Dear Ingrid,

The patch potential along the copper drift tube of your wafer-inspection column depends strongly on one length, the distance over which the wall pattern fades into the vacuum. Below, a wrong value of that length stops your slow electrons on paper; the right value lets them through.

## Model and conventions

I replace the wall by the infinite plane $z=0$, with vacuum at $z>0$ and the rest of the tube left out. The metal has one common Fermi level. There is no space charge and no applied field.

The local work function $W$ is the energy needed to bring an electron from the Fermi level to a point just outside the surface, at a distance much smaller than the patches. In the model that point lies at $z=0$. Let $U$ be the potential energy of a test electron in the patch field, measured from the Fermi level, so that $U=W$ at $z=0$. With $e>0$, the electric field is $\mathbf E=\nabla U/e$, because the force on the electron is $-\nabla U=-e\mathbf E$. The electron's own image energy is not part of $U$.

The wall carries equal stripes, each of width $L/2$, that run along $y$:

$$
W(x)=\begin{cases}\bar W+\Delta W/2, & 0<x<L/2\\ \bar W-\Delta W/2, & L/2<x<L\end{cases}
\tag{1}
$$

and the pattern repeats with period $L$. I write $k=2\pi/L$.

For the higher stripes I take the (100) face of copper, with a work function of 4.73 eV (compiled value, Patra 2017, temperature not stated). The other stripes are assumed to lie lower by $\Delta W=$ 0.3 eV, and the period is assumed to be $L=$ 2 mm. The electrons travel along $x$, across the stripes, and a guide holds them at the height $z_b=$ 3 mm. Their kinetic energy is $K=$ 30 meV where $U=\bar W$. The image energy above a plane metal depends on $z$ alone, so it stays constant along this path and does not change $K$.

## A wrong attempt

**This section contains an error, and its result is wrong.**

The square wave (1) has the Fourier series

$$
W(x)=\bar W+\frac{2\Delta W}{\pi}\sum_{n=1,3,5,\dots}\frac{\sin(nkx)}{n}.
\tag{2}
$$

The pattern has the single length $L$, so its fundamental should fade over the distance $L$. The harmonic $n$ has the period $L/n$ and should fade over $L/n$:

$$
\sin(nkx)\;\longrightarrow\;\sin(nkx)\,e^{-nz/L}\qquad\text{(wrong)}.
\tag{3}
$$

Summing the series then gives

$$
U_{\text{wrong}}-\bar W=\frac{\Delta W}{\pi}\arctan\!\left[\frac{\sin(2\pi x/L)}{\sinh(z/L)}\right]\qquad\text{(wrong)}.
\tag{4}
$$

At $z=0$ this reproduces the stripes, and far away it tends to $\bar W$. Both limits look healthy.

At your beam height, the crest of (4) lies 41.9 meV above $\bar W$. That is more than the kinetic energy of 30 meV. A classical electron that starts at $x=0$ towards positive $x$ would turn back after 0.243 mm. The wrong conclusion is that the tube blocks the beam.

## The symptom

Gauss's law exposes the error. Take the fundamental with an unspecified decay length $\lambda$,

$$
U_1=A\sin(kx)\,e^{-z/\lambda},\qquad A=\frac{2\Delta W}{\pi},
\tag{5}
$$

and draw a box over one stripe, from $x=0$ to $x=L/2$ and from $z=z_1$ upwards without end. The field has no $y$ component and vanishes at the top, so flux can pass through the two sides and the bottom. Per unit length along $y$, the outward fluxes are

$$
\Phi_{\text{sides}}=-\frac{2A}{e}\,k\lambda\,e^{-z_1/\lambda},\qquad
\Phi_{\text{bottom}}=+\frac{2A}{e}\,\frac{1}{k\lambda}\,e^{-z_1/\lambda}.
\tag{6}
$$

Their sum is

$$
\Phi=\frac{2A}{e}\,e^{-z_1/\lambda}\left(\frac{1}{k\lambda}-k\lambda\right).
\tag{7}
$$

The box holds vacuum, so $\Phi$ must be zero. With $\lambda=L$, however, $k\lambda=2\pi$, and the flux through the sides is $4\pi^2=$ 39.5 times as large as the flux through the bottom. The net flux is negative, which means negative charge in the box.

For your tube, with the bottom of the box at the beam height, the fundamental alone would require 2.88 × 10⁴ electrons per millimetre of stripe length. The model contains no such charge. Equation (4) therefore describes a different problem, one with a cloud of charge above the wall.

## The faulty line

The fault is in (3). A period is the distance over which the phase $kx$ grows by $2\pi$. A decay length is the distance over which the exponent grows by 1. Equation (3) uses the first as if it were the second.

Equation (7) shows the repair: the flux vanishes when $k\lambda=1$, so

$$
\lambda=\frac1k=\frac{L}{2\pi}.
\tag{8}
$$

The two healthy limits of (4) could not reveal the fault, because any positive decay length gives the same values at $z=0$ and at infinity.

## The mended derivation

**Any periodic pattern.** Let $\mathbf r=(x,y)$, and expand the local work function in plane waves:

$$
W(\mathbf r)=\sum_{\mathbf q}W_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad
U(\mathbf r,z)=\sum_{\mathbf q}u_{\mathbf q}(z)\,e^{i\mathbf q\cdot\mathbf r}.
\tag{9}
$$

Without space charge, $\nabla^2U=0$, and each component obeys

$$
\frac{d^2u_{\mathbf q}}{dz^2}=q^2u_{\mathbf q},\qquad q=|\mathbf q|.
\tag{10}
$$

For $q>0$ the solutions are $e^{-qz}$ and $e^{+qz}$. The second grows without bound and is excluded, since no field is applied from far away. For $q=0$ the solutions are a constant and a term linear in $z$. The linear term is a uniform field and is excluded for the same reason. With $u_{\mathbf q}(0)=W_{\mathbf q}$,

$$
U(\mathbf r,z)=W_{\mathbf 0}+\sum_{\mathbf q\neq\mathbf 0}W_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r}\,e^{-qz}.
\tag{11}
$$

**The far vacuum level.** In a periodic pattern, the nonzero $q$ have a smallest value, so the whole sum in (11) dies out as $z$ grows. What remains is $W_{\mathbf 0}$, the average of $W$ over the surface. If patches of work function $W_i$ cover the area fractions $f_i$, then

$$
U(z\to\infty)=\sum_i f_iW_i .
\tag{12}
$$

The far vacuum level is the area-weighted mean. For your equal stripes it is $\bar W=W_{100}-\Delta W/2=$ 4.58 eV above the Fermi level. This value belongs to the model, because it contains the assumed contrast.

**Equal stripes.** The harmonic $n$ in (2) has $q=nk$, so

$$
U-\bar W=\frac{2\Delta W}{\pi}\sum_{n=1,3,5,\dots}\frac{e^{-nkz}\sin(nkx)}{n}.
\tag{13}
$$

To sum this for $z>0$, put $\rho=e^{-kz}<1$ and $w=\rho\,e^{ikx}$. The odd series $\sum w^n/n$ equals $\tfrac12\ln[(1+w)/(1-w)]$, and its imaginary part is half the argument of $(1+w)/(1-w)$. Multiplying numerator and denominator by $1-w^*$ makes the denominator positive and turns the numerator into

$$
(1+w)(1-w^*)=1-\rho^2+2i\rho\sin(kx).
\tag{14}
$$

The real part is positive, so the argument is an ordinary arctangent:

$$
\sum_{n=1,3,5,\dots}\frac{\rho^n\sin(nkx)}{n}=\frac12\arctan\!\left[\frac{2\rho\sin(kx)}{1-\rho^2}\right].
\tag{15}
$$

Since $2\rho/(1-\rho^2)=1/\sinh(kz)$, the result is

$$
\boxed{\,U(x,z)-\bar W=\frac{\Delta W}{\pi}\arctan\!\left[\frac{\sin(kx)}{\sinh(kz)}\right],\qquad k=\frac{2\pi}{L}\,}
\tag{16}
$$

As $z\to0$ the arctangent tends to $\pm\pi/2$, and the stripes return with their full contrast $\Delta W$.

## The size of the error

The largest deviation from $\bar W$ at height $z$ lies above the middle of a stripe, where $|\sin(kx)|=1$:

$$
P(z)=\frac{\Delta W}{\pi}\arctan\!\left[\frac{1}{\sinh(2\pi z/L)}\right].
\tag{17}
$$

The wrong formula gives $P_{\text{wrong}}(z)=P(z/2\pi)$. It assigns to your beam the potential that belongs $2\pi$ times closer to the wall. In units of the contrast:

| Height $z$ | Right $P/\Delta W$ | Wrong $P/\Delta W$ |
|---|---|---|
| $L/4$ | 0.130 | 0.421 |
| $L/2$ | 0.0275 | 0.347 |
| $L$ | 0.00119 | 0.224 |

At your beam height of 3 mm, the right crest is 15.4 µeV, against 41.9 meV from the wrong formula. The error is a factor of 2720. It grows with height: for the fundamental, the wrong amplitude divided by the right one is $e^{(2\pi-1)z/L}$.

The crest $P$ of the potential energy above $\bar W$ is plotted here on a logarithmic scale against the height $z$, for $\Delta W=$ 0.3 eV and $L=$ 2 mm. Both curves start from the same value at the wall, but at the beam height the wrong one still lies above the kinetic energy $K$, while the right one has dropped far below it.

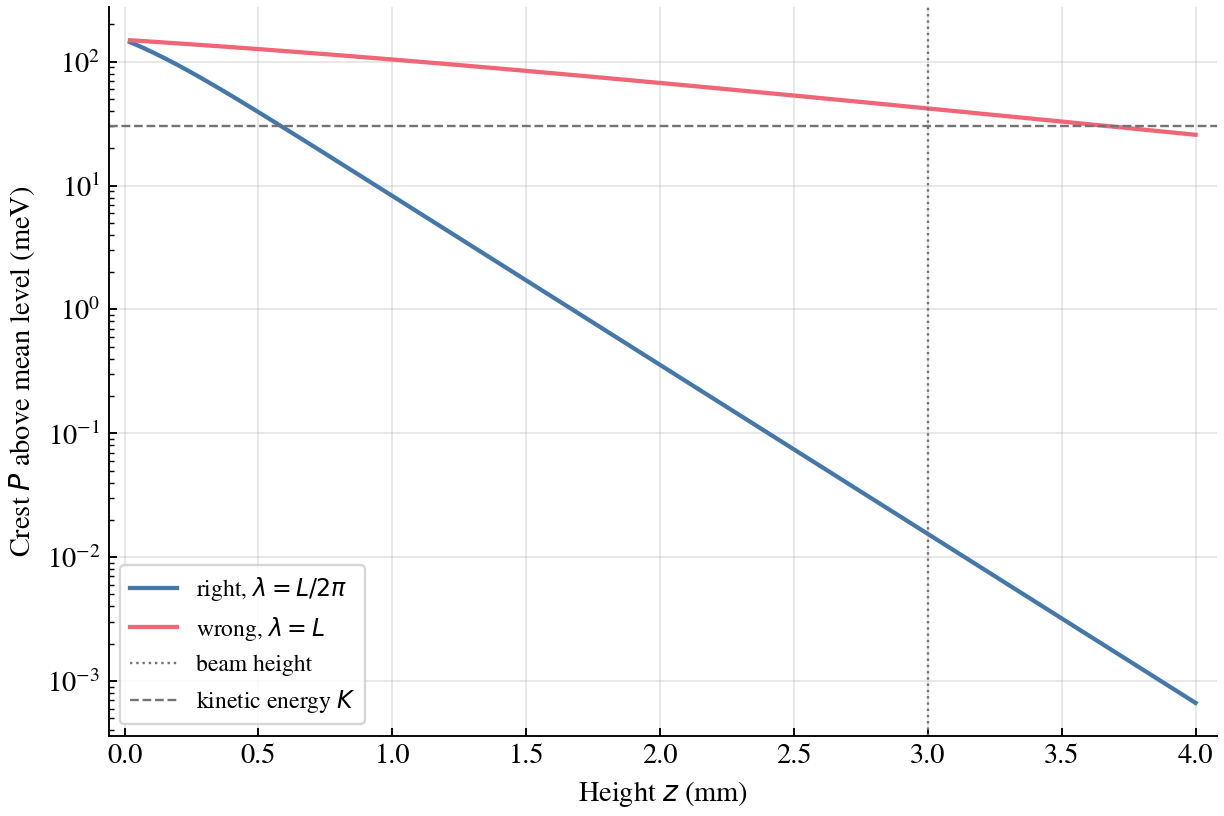

The fate of the beam changes with it. By energy conservation, the speed above the middle of a high stripe is $\sqrt{1-P/K}$ times the speed at $U=\bar W$. That is a slowing of 0.0257 percent, and the electrons pass. The turning point in the wrong attempt came from the misplaced $2\pi$.

The same slip distorts the clearance you would design for. Suppose the crest may not exceed $\delta=$ 1 meV. Solving (17) for the height gives

$$
z_\delta=\frac{L}{2\pi}\,\operatorname{arsinh}\!\left[\cot\!\left(\frac{\pi\delta}{\Delta W}\right)\right],\qquad 0<\delta<\frac{\Delta W}{2}.
\tag{18}
$$

For your stripes, $z_\delta=$ 1.67 mm, and the beam already runs higher than that. The wrong decay length replaces the prefactor by $L$ and demands 10.5 mm, which is $2\pi$ times too much and would have you move the beam away from the wall for no reason.

When you next estimate a patch field, follow the fundamental over one full period of height. It falls to $e^{-2\pi}=$ 0.00187 of its surface value. If your estimate leaves $e^{-1}=$ 0.368, the $2\pi$ is missing.

Yours,

Henrik